How a standing pattern on a turning ring responds to design changes

Setting

A thin, uniform fused silica ring on a chip vibrates in its own plane in the flexural mode of order n = 4. The chip carries the ring round its axis at a constant rate of 30 °/s for 3 s, so the ring turns through 90°. By how much does the vibration pattern turn relative to the ring, and how does that angle respond if one of the following is changed while the rest stays as it was?

(a) The mode order goes from 4 to 3.
(b) The radial thickness of the ring grows by 20 %.
(c) The applied rate becomes −45 °/s.
(d) The ring must also drive 32 small shuttles that can slide only radially. Their total mass is an assumed 10 % of the ring mass.

Premises and signs

The ring is elastically isotropic, free of damping and free of supports that distinguish one direction from another. Its mid-line bends without stretching. Terms of order Ω² are dropped, where Ω is the applied rate. Angles and rates are positive counterclockwise, and the angle θ along the ring is measured in the frame that turns with it. The pattern angle φ marks one antinode, followed continuously in that frame.

The result to be used

Let w be the radial displacement (outward positive) and v the tangential one. Zero stretch of the mid-line requires w + ∂v/∂θ = 0. The two mode shapes of order n, with amplitudes q₁ and q₂, therefore combine to

w = q₁ cos nθ + q₂ sin nθ
v = (−q₁ sin nθ + q₂ cos nθ)/n

The tangential amplitude is 1/n of the radial one. With mass μ per unit length and mid-line radius R, integrating the kinetic energy round the ring gives both amplitudes the same modal mass,

M = πμR (1 + 1/n²).

In the turning frame the Coriolis force per unit length is 2μΩ ∂v/∂t radially and −2μΩ ∂w/∂t tangentially. Its work on each mode shape gives the forces on the two amplitudes. With K the common modal stiffness and dots for time derivatives,

M q̈₁ + K q₁ = 2GΩ q̇₂
M q̈₂ + K q₂ = −2GΩ q̇₁
G = 2πμR/n

Put z = q₁ + i q₂. The two equations become one:

M z̈ + 2iGΩ ż + K z = 0.

Try z = A exp(−iγt) cos ω₀t, with A constant, γ = GΩ/M and ω₀² = K/M. Inserted into the equation divided by M, it leaves the remainder γ²z, which is of order Ω² and is dropped. So the standing oscillation keeps its amplitude while the phase of exp(−iγt) advances.

A pattern with an antinode at φ has w proportional to cos n(θ − φ), which means z is proportional to exp(inφ). Hence n dφ/dt = −γ, and

dφ/dt = −kΩ, with k = G/(nM) = 2/(n² + 1).

The minus sign says that the pattern lags behind the ring. Seen from outside, it still turns in the direction of the ring, at the rate (1 − k)Ω.

For n = 4, k = 2/17 = 0.1176. The pattern angle in the ring frame after the turn is −10.6°. Seen from outside, the pattern has turned through 79.4°.

Prediction by reasoning

(a) Lower mode order. The Coriolis coupling needs radial and tangential motion together. Going from n = 4 to n = 3 raises the tangential share from 1/4 to 1/3 of the radial amplitude, which strengthens the coupling relative to the modal mass. In addition, a given phase of z corresponds to a larger angle on the ring, because φ is that phase divided by n. Both effects increase the lag. If the 1 in n² + 1 were absent, the lag would grow by the factor 16/9 = 1.78. The 1 weighs more in the smaller denominator, so the factor must be somewhat smaller than this.

(b) Thicker ring. At fixed density, axial width and mid-line radius, every part of the ring gains mass in the same proportion. M and G grow together and their ratio stays put. The added bending stiffness enters K, and K is absent from k. The prediction is no change in the pattern angle, as long as the ring still meets the thin-ring premises. The vibration frequency does rise: stiffness grows as the cube of thickness and mass as its first power, so ω₀ grows in proportion to thickness.

(c) Reversed, faster turn. The factor k contains no Ω. The pattern angle is proportional to the signed rate, so it changes sign and grows in magnitude by the ratio of the two speeds. The pattern again lags, now behind a clockwise turn, and its angle in the ring frame is positive.

(d) Radial shuttles. Let the shuttles be identical and evenly spaced, with frictionless guides fixed to the chip. Massless links pass on radial force and leave the ring free to move tangentially. Each shuttle follows w and thus adds to M. Its Coriolis force is tangential and is taken up by the guide, so it does no work and G stays the same. More mass with the same coupling means a smaller lag. The radial part makes up n²/(n² + 1) = 16/17 of the original modal mass, so M grows by slightly less than the added mass fraction. The lag must fall by less than 10 %.

Prediction by calculation

(a) For n = 3, k = 2/10 = 0.200. The lag grows by the factor 17/10 = 1.70, below the bound of 16/9. The new pattern angle is −18°.

(b) Let the thickness be multiplied by s = 1.20. Then

k = sG/(n sM) = G/(nM),

and the pattern angle remains −10.6°. The bending stiffness follows the integral of y² across the thickness h, which is h³/12. The frequency is therefore multiplied by √(s³/s) = s = 1.20.

(c) The pattern angle is −k × (−45 °/s) × (3 s) = 15.9°. Its ratio to the original angle is −1.50, equal to the ratio of the two signed rates.

(d) Let σ be the total shuttle mass divided by the ring mass 2πμR. For 32 evenly spaced shuttles and n = 4, the sums of cos² nθ and of sin² nθ over the shuttle positions both equal half the number of shuttles, and the sum of the cross products vanishes. The two amplitudes thus keep equal modal masses and stay uncoupled in the kinetic energy. The new modal mass is

M = πμR (1 + σ + 1/n²),

and with G unchanged

k = 2/[n²(1 + σ) + 1].

This gives k = 0.1075 and a pattern angle of −9.68°. The lag has fallen by 8.60 %, which agrees with the predicted sign and bound. The figure belongs to the model with the assumed shuttle mass.

Summary of the responses

Original ring, n = 4: pattern angle −10.6°
(a) n = 3: −18°, larger lag
(b) Thicker ring: −10.6°, same lag at a higher frequency
(c) Reversed, faster turn: 15.9°, opposite sign and larger magnitude
(d) Radial shuttles: −9.68°, smaller lag

The four answers follow from one ratio, G/(nM). A change that scales coupling and modal mass alike leaves the lag factor alone, as in (b). A change that adds modal mass without coupling reduces it, as in (d). A change of mode order alters the mix of radial and tangential motion and thereby the factor itself, as in (a). A change of rate leaves the factor as it is and scales the angle, as in (c).

Compared with the original ring, the ring vibrating with n = 3 lags more at every nonzero applied rate, and the ring with shuttles lags less. The plot shows the pattern angle after 3 s against the applied rate, with the shuttle mass held at the assumed 10 % of the ring mass. The thicker ring shares the line of the original one, and change (c) only moves along that line from 30 °/s to −45 °/s.

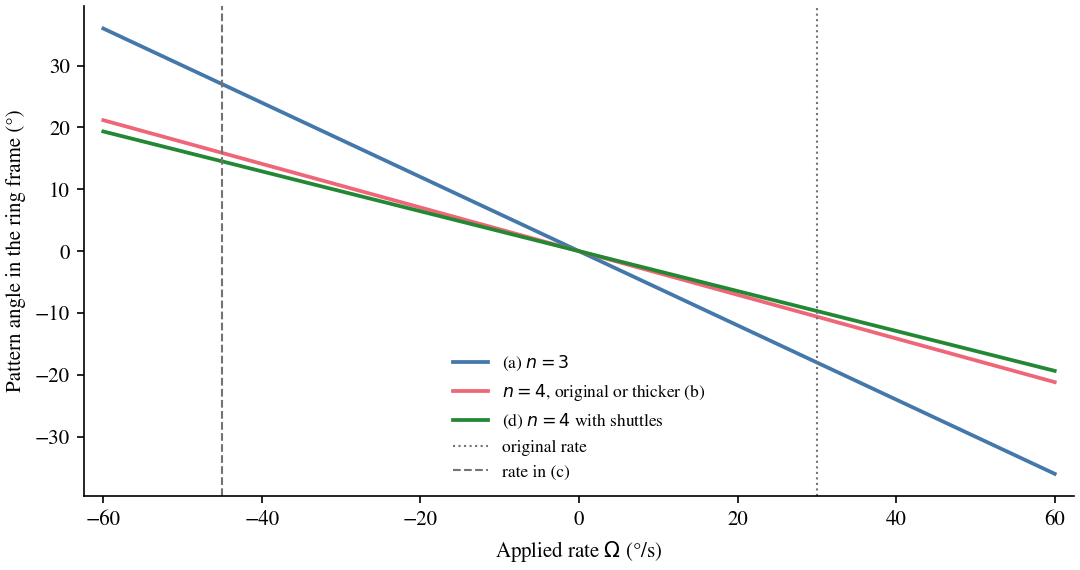

